# Choosing a baseline polynomial for a drifting transistor

You want the flicker noise of a transistor at 0.1 Hz from a 100 s record. After the bias is switched on, the threshold voltage drifts logarithmically with time, and a polynomial fitted by least squares will be subtracted before the spectrum is taken without a window. The corrected trace is also needed for spotting small switching steps. Each device may occupy the setup for two minutes, so the record starts 10 s after switch-on.

**The need:** the drift left at 0.1 Hz must stay below one tenth of the flicker noise, even if the total drift is 50 % larger than the expected 300 µV. Which polynomial order do you choose?

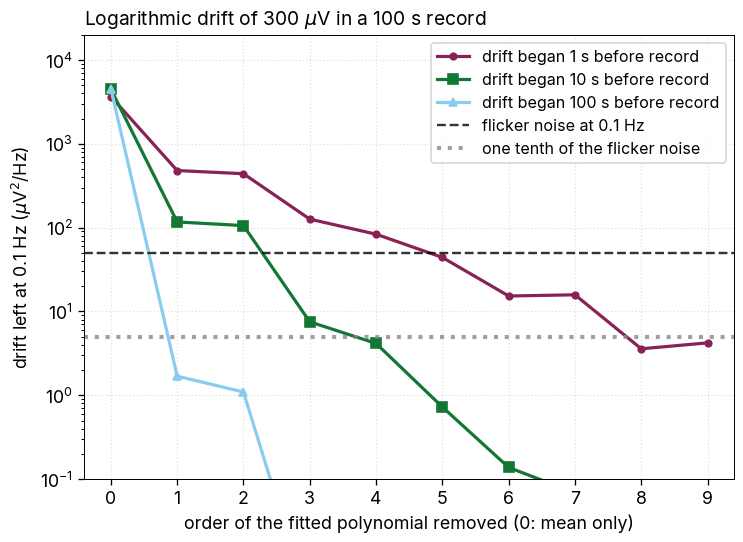

The curves are calculated for noise-free drift, with illustrative drift and noise levels. Each is scaled to 300 µV within the record, so they differ only in how strongly the drift bends.

## Set the target

Spectral power grows as the square of the drift. An excess of 50 % therefore raises every point by $1.5^2=2.25$. To end below the dotted line at 5 µV²/Hz, a point must now lie below

$$\frac{5}{2.25}\approx2.2\ \mu\mathrm{V^2/Hz}.$$

Follow the green squares down to this level. The first one under the dotted line does not have enough room beneath it; the next one does.

## The choice: order 5

At order 5 the green curve reads about 0.7 µV²/Hz. With the larger drift this becomes $0.7\times2.25\approx1.6$, still a factor of 3 below the limit. Put another way, the drift could grow by $\sqrt{5/0.7}\approx2.7$, to about 800 µV, before the requirement failed.

The green curve also shows where an extra order is worth having. Compare the step from 1 to 2 with the step from 2 to 3. At 0.1 Hz the record holds ten full periods, and the transform responds mainly to the mismatch between the record's first and last values. The second-order term added to the fit has equal values at both ends, so it leaves that mismatch alone. The third-order term has opposite values there and can reduce it.

This preference for odd orders fades as the polynomials become steeper near their ends. On the dark red curve, the step from 5 to 6 helps while the step from 6 to 7 does not. The fit minimizes the error over the whole record, not the power at one frequency, so a higher order can even leave slightly more drift at 0.1 Hz.

Going beyond order 5 here would buy margin that the task does not require. It would also give the polynomial more freedom to absorb real low-frequency noise. The figure follows only the drift, and its dashed line is the flicker noise before any fit. Pass simulated flicker noise through the same fifth-order subtraction, and use the loss at 0.1 Hz to correct the measured level.

## If the timetable can change

Starting after only 1 s is not an option: no dark red point reaches the 2.2 µV²/Hz target, even at order 9.

Waiting 100 s works much better, and the light blue curve understates the benefit. On the same device, a later record also contains less drift. For a logarithmic law, the total changes from 300 µV after a 10 s wait to

$$300\ \mu\mathrm{V}\times\frac{\ln 2}{\ln 11}\approx87\ \mu\mathrm{V}$$

after a 100 s wait. The light blue reading at order 1, about 1.7 µV²/Hz, then shrinks by $(87/300)^2\approx0.084$, to roughly 0.14 µV²/Hz. A straight line after the longer wait thus leaves less drift than the fifth-order polynomial after the shorter one.

| Time available per device | Start of record | Order to remove | Expected drift left at 0.1 Hz | Factor below limit |
|---|---:|---:|---:|---:|
| 2 min | 10 s | 5 | 0.7 µV²/Hz | 7 |
| 3 min 20 s | 100 s | 1 | 0.14 µV²/Hz | about 35 |

For the two-minute slot, set the order to 5. If another 90 s can be spared, spend them waiting and subtract a line.